# Buckling of a clamped-clamped microbeam: threshold and amplitude

**Student:** My strain gauge is a row of polysilicon beams of graded length, each clamped at both ends. I am told that a beam of length $L$ and thickness $t$ buckles at the compressive strain

$$e_c=\frac{\pi^2t^2}{3L^2},$$

and that its midpoint then moves out by

$$a=\frac{2L}{\pi}\sqrt{e-e_c}.$$

No elastic modulus appears. Why should I believe a mechanical result without a stiffness in it?

**Lecturer:** Because two stiffnesses enter, and only their ratio survives. Let us fix the model first. The beam is uniform, with a rectangular cross-section of width $b>t$, area $A=bt$ and second moment $I=bt^3/12$. One modulus $E$ serves both stretching and bending. The beam bends in the direction of its thickness, and nothing loads it from the side.

**Student:** And what exactly is $e$? The anchors do not move, so nobody is compressing anything.

**Lecturer:** The film wants to be longer than the gap between its anchors. Cut free, the beam would have length $L(1+e)$, with $0<e\ll1$. Held straight in the gap, it therefore carries the compressive strain $e$. So $e$ is fixed by the film, whether or not the beam later bends.

Let $u(x)$ be the displacement along the beam and $w(x)$ the deflection. For small slopes, the strain of the centre line, counted positive in tension, is

$$\varepsilon=-e+u'+\tfrac12w'^2 .$$

Rigid clamps require $u=w=w'=0$ at $x=0$ and at $x=L$. One abbreviation will help in both derivations:

$$s=\frac1{2L}\int_0^L w'^2\,dx .$$

To second order in the slope, a bent beam has the arc length $L(1+s)$. Thus $s$ is the fraction of extra length that the bow can house.

## First derivation: balance of forces and moments

**Lecturer:** Cut the beam at $x$ and balance the left part. With no load along the beam, the compressive force $P=-EA\varepsilon$ is the same at every $x$. Let the left clamp supply a moment $M_0$ and a transverse force $V_0$. With the bending moment written as $EIw''$, the balance of moments about the cut gives

$$EI\,w''=M_0+V_0x-Pw .$$

**Student:** Why the minus sign before $Pw$?

**Lecturer:** The clamp pushes along $+x$ at height zero, while the cut sits at height $w$. About the cut, this push turns the left part counterclockwise, whereas an upward $V_0$ turns it clockwise. The two terms therefore have opposite signs.

**Student:** You will now assume that $P$ is positive. Could the beam bend with $P$ zero or negative?

**Lecturer:** Multiply the equation by $w''$ and integrate over the beam. The terms in $M_0$ and $V_0$ integrate to boundary values of $w$ and $w'$, which vanish. One integration by parts in the last term leaves

$$EI\int_0^L w''^2\,dx=P\int_0^L w'^2\,dx .$$

For a bent beam both integrals are positive, so $P>0$. We may set $k^2=P/(EI)$. The solution that meets the two conditions at $x=0$ is

$$w=C_1(\cos kx-1)+C_2(\sin kx-kx).$$

With $q=kL$, the conditions at $x=L$ become

$$C_1(\cos q-1)+C_2(\sin q-q)=0,$$

$$-C_1\sin q+C_2(\cos q-1)=0 .$$

A solution other than $C_1=C_2=0$ needs a vanishing determinant:

$$2-2\cos q-q\sin q=4\sin\frac q2\left(\sin\frac q2-\frac q2\cos\frac q2\right)=0 .$$

**Student:** The first factor gives $q=2\pi$. But the bracket has roots too. How do you know that none of them comes earlier?

**Lecturer:** Put $y=q/2$. The bracket $\sin y-y\cos y$ is zero at $y=0$, and its derivative is $y\sin y$, which is positive for $0<y<\pi$. The bracket is therefore positive for $0<y\le\pi$. The smallest positive root of the determinant is $q=2\pi$, and the lowest force that can hold a bent beam is

$$P_c=\frac{4\pi^2EI}{L^2}.$$

At $q=2\pi$ the second clamp condition is satisfied identically, and the first reduces to $-2\pi C_2=0$. Hence $C_2=0$. With the midpoint deflection $a=w(L/2)=-2C_1$, the shape is

$$w=\frac a2\left(1-\cos\frac{2\pi x}{L}\right).$$

**Student:** So you have a shape with an arbitrary $a$. The equation is linear in $w$ at fixed $P$, so it can never tell you the amplitude.

**Lecturer:** The moment equation alone cannot. We have not yet used the fixed distance between the anchors. Since $P$ is constant, averaging $-P/(EA)=-e+u'+\frac12w'^2$ over the beam removes $u'$, because $u$ vanishes at both ends:

$$\frac P{EA}=e-s .$$

A straight beam has $s=0$ and $P=EAe$. Its force reaches $P_c$ at the strain

$$e_c=\frac{P_c}{EA}=\frac{4\pi^2I}{AL^2}=\frac{\pi^2t^2}{3L^2}.$$

There is your missing modulus: it multiplies both the bending stiffness and the axial stiffness, and it cancels.

**Student:** And above $e_c$ the force goes on rising?

**Lecturer:** Not on this bent branch. The moment equation permits the shape at $P=P_c$ and at no neighbouring force. The average compression therefore stays at $e_c$, and the bow must house the rest:

$$s=e-e_c .$$

For our shape, $w'=(\pi a/L)\sin(2\pi x/L)$. The square of the sine averages to $\frac12$, so

$$s=\frac{\pi^2a^2}{4L^2}.$$

Equating the two expressions for $s$ gives

$$a=\pm\frac{2L}{\pi}\sqrt{e-e_c}.$$

The two signs are a bow up and a bow down; your formula gives the magnitude.

Each curve is lowest at $a=0$, where $e=e_c$, and rises equally for a bow up and a bow down; the longer the beam, the lower its threshold. The curves give the strain $e$ that belongs to each midpoint deflection of a bent beam, for lengths of 300, 400 and 500 µm and a fixed thickness of 2 µm. The vertical line marks the straight beam.

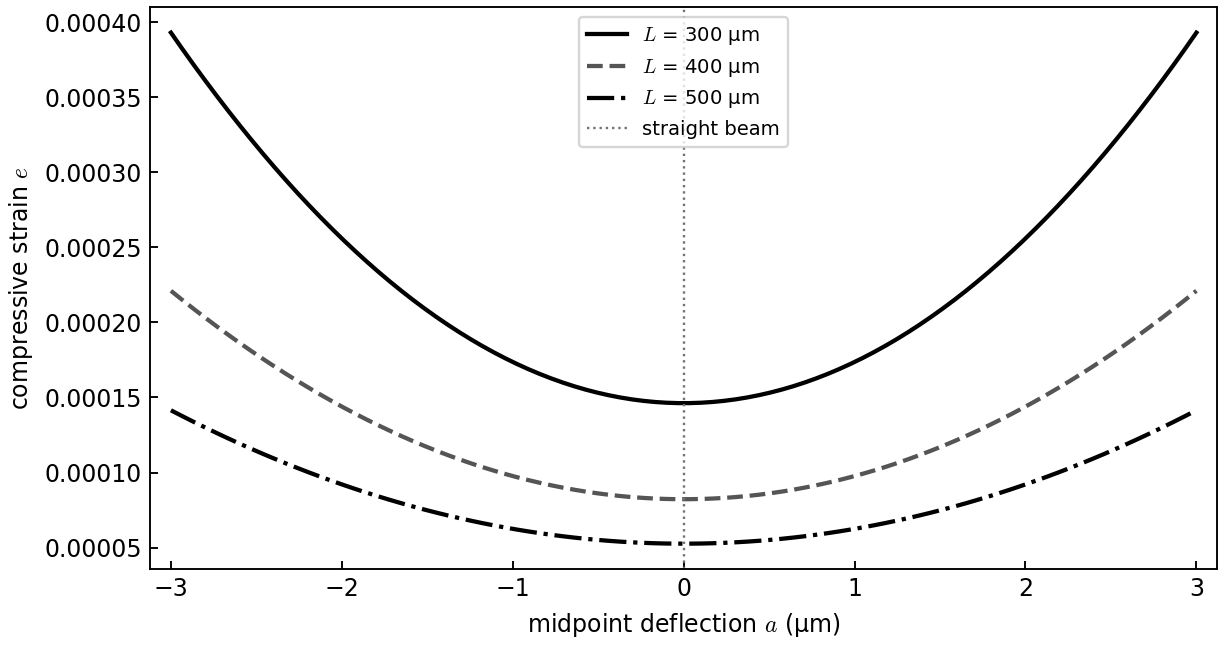

**Student:** Might some other bent state exist below the threshold?

**Lecturer:** No. Every bent state has $P\ge P_c$ and $s>0$, so $e=P/(EA)+s>e_c$. The other roots of the determinant have larger $q$, and their branches open at larger strains. Just above $e_c$, the bent equilibria are therefore these two.

**Student:** Yet the straight beam still satisfies every equation above $e_c$. Why should it leave?

**Lecturer:** Force balance lists the equilibria without ranking them. The second derivation ranks them, and it starts again from the strain without using $P$, the moment equation or its solution.

## Second derivation: a lower bound on the energy

**Lecturer:** The elastic energy is

$$U=\frac{EA}2\int_0^L\varepsilon^2\,dx+\frac{EI}2\int_0^L w''^2\,dx .$$

We look for its lowest value among all deflections that respect the clamps.

**Student:** I know this trick. You insert a cosine, minimise over its amplitude and call the answer a derivation. A guessed shape gives an upper bound on the minimum.

**Lecturer:** Then let us bound the energy from below, with no guessed shape. Take the stretching term first. The clamps fix the integral of the strain:

$$\int_0^L\varepsilon\,dx=-L(e-s).$$

By the Cauchy-Schwarz inequality,

$$\int_0^L\varepsilon^2\,dx\ge\frac1L\left(\int_0^L\varepsilon\,dx\right)^2=L(e-s)^2 .$$

Equality holds when $\varepsilon$ is constant. For any given $w$, a suitable $u$ achieves this: choose $u'=s-\frac12w'^2$, whose integral over the beam is zero.

**Student:** That handles stretching. Bending depends on the whole shape.

**Lecturer:** Write the slope as $\theta=w'$. The clamps give $\theta(0)=\theta(L)=0$. They also give $\int_0^L\theta\,dx=w(L)-w(0)=0$. So $\theta$ continues periodically with period $L$ and has zero mean. Its Fourier series has no constant term:

$$\theta=\sum_{n=1}^{\infty}\left(\alpha_n\cos\frac{2\pi nx}{L}+\beta_n\sin\frac{2\pi nx}{L}\right).$$

For a square-integrable $\theta'$, Parseval's theorem yields

$$\int_0^L\theta^2\,dx=\frac L2\sum_{n=1}^{\infty}(\alpha_n^2+\beta_n^2),$$

$$\int_0^L\theta'^2\,dx=\frac L2\sum_{n=1}^{\infty}\left(\frac{2\pi n}{L}\right)^2(\alpha_n^2+\beta_n^2).$$

Since $n\ge1$, comparison term by term gives

$$\int_0^L w''^2\,dx\ge\frac{4\pi^2}{L^2}\int_0^L w'^2\,dx=\frac{8\pi^2}{L}\,s .$$

**Student:** When is that an equality? A bound that no beam can reach would not give me an amplitude.

**Lecturer:** Equality requires every term with $n\ge2$ to vanish. The condition $\theta(0)=0$ then removes $\alpha_1$ as well. What remains is $\theta=\beta_1\sin(2\pi x/L)$, and this slope satisfies all the clamp conditions. The bound is reached.

Now combine the two inequalities and divide by $EAL$:

$$\frac U{EAL}\ge g(s)=\frac{4\pi^2I}{AL^2}\,s+\frac{(e-s)^2}2 .$$

Call the coefficient of the linear term $e_c$. With $I/A=t^2/12$, it equals $\pi^2t^2/(3L^2)$.

**Student:** You named it after the threshold, but you have not shown that anything happens there.

**Lecturer:** Complete the square:

$$g(s)=\frac12\bigl[s-(e-e_c)\bigr]^2+e\,e_c-\frac{e_c^2}2 .$$

The variable $s$ cannot be negative, because it is the integral of a square. There are two cases.

- For $e\le e_c$, the lowest value lies at $s=0$. The slope vanishes everywhere, and the beam is straight.
- For $e>e_c$, the lowest value lies at $s=e-e_c$. The beam is bent.

So the coefficient is the threshold.

**Student:** And the amplitude?

**Lecturer:** Integrate the optimal slope from the left clamp:

$$w=\frac{\beta_1L}{2\pi}\left(1-\cos\frac{2\pi x}{L}\right).$$

The midpoint deflection is $a=\beta_1L/\pi$ in magnitude, for $\beta_1>0$. The definition of $s$ gives $s=\beta_1^2/4$. With $s=e-e_c$ we find $\beta_1=2\sqrt{e-e_c}$, and therefore

$$a=\frac{2L}{\pi}\sqrt{e-e_c}.$$

**Student:** Now answer my earlier question. Why does the straight beam leave?

**Lecturer:** Give it a small bow of the optimal shape, with constant $\varepsilon$. Its energy changes by

$$EAL\,[g(s)-g(0)]=EAL\left[\frac{s^2}2-(e-e_c)s\right].$$

For $e>e_c$, this is negative for every $s$ between zero and $2(e-e_c)$. Arbitrarily small bows lower the energy, so the straight state is not even a local minimum. At the best bow, the energy released is $EAL(e-e_c)^2/2$.

## What each route assumes

**Student:** If both routes start from the same strain formula, how independent are they?

**Lecturer:** They share a model and differ in the principle applied to it. The shared premises are these:

- The beam is slender, uniform, linearly elastic and initially straight.
- The strain $e$ is small and uniform along the length and through the thickness.
- The anchors are rigid and a fixed distance apart.
- Slopes are small, so that $w'^2\ll1$. The largest slope is $2\sqrt{e-e_c}$, which turns this premise into $4(e-e_c)\ll1$.
- No side load acts, and the beam touches nothing between its anchors.

The separate premises are these:

| | Force and moment balance | Energy bound |
|---|---|---|
| Physical principle | Every part of the beam is in equilibrium | The beam settles in the state of lowest elastic energy |
| Smoothness | $w''$ is continuous | $w''$ is square-integrable |
| Choice of state | The beam follows the first bent branch when it opens | The minimum selects the state |
| Mathematical tool | Roots of a determinant | Cauchy-Schwarz inequality and Fourier series |

The first route also yields the force $P_c$ in the bent beam. The second also proves that the straight state is unstable above the threshold.

## Reading a graded array

**Student:** Then let me use it. Suppose the beams are 2 µm thick. The one of length 300 µm is flat, and the next, of length 350 µm, is bowed.

**Lecturer:** We treat your array as the model beam, with these made-up readings and one common strain. The flat beam says that $e$ is at most 1.46 × 10⁻⁴. The bowed beam says that $e$ exceeds 1.07 × 10⁻⁴. The pair brackets the strain.

**Student:** A bracket is coarse. On the beam of length 500 µm I read a midpoint deflection of 2.7 µm.

**Lecturer:** Solve the amplitude formula for the strain:

$$e=\frac{\pi^2t^2}{3L^2}+\frac{\pi^2a^2}{4L^2}.$$

Your reading gives $e$ = 1.25 × 10⁻⁴, which lies inside the bracket. The largest slope of that beam is 0.0170. Setting $e_c=e$ gives the length at which buckling begins,

$$L_c=\frac{\pi t}{\sqrt{3e}},$$

which is 325 µm here. The same strain predicts the rest of the row:

| Length (µm) | Threshold strain | Midpoint deflection (µm) |
|---|---|---|
| 300 | 1.46 × 10⁻⁴ | 0 |
| 350 | 1.07 × 10⁻⁴ | 0.923 |
| 400 | 8.22 × 10⁻⁵ | 1.66 |
| 500 | 5.26 × 10⁻⁵ | 2.7 |

**Student:** All of that leans on the thickness. What if I do not trust it?

**Lecturer:** Square the amplitude formula:

$$a^2=\frac{4e}{\pi^2}L^2-\frac{4t^2}3 .$$

For bowed beams of equal thickness and strain, $a^2$ plotted against $L^2$ is a straight line. Two such beams eliminate $t$:

$$e=\frac{\pi^2}4\,\frac{a_2^2-a_1^2}{L_2^2-L_1^2}.$$

The slope of the line gives the strain, and its intercept gives the thickness.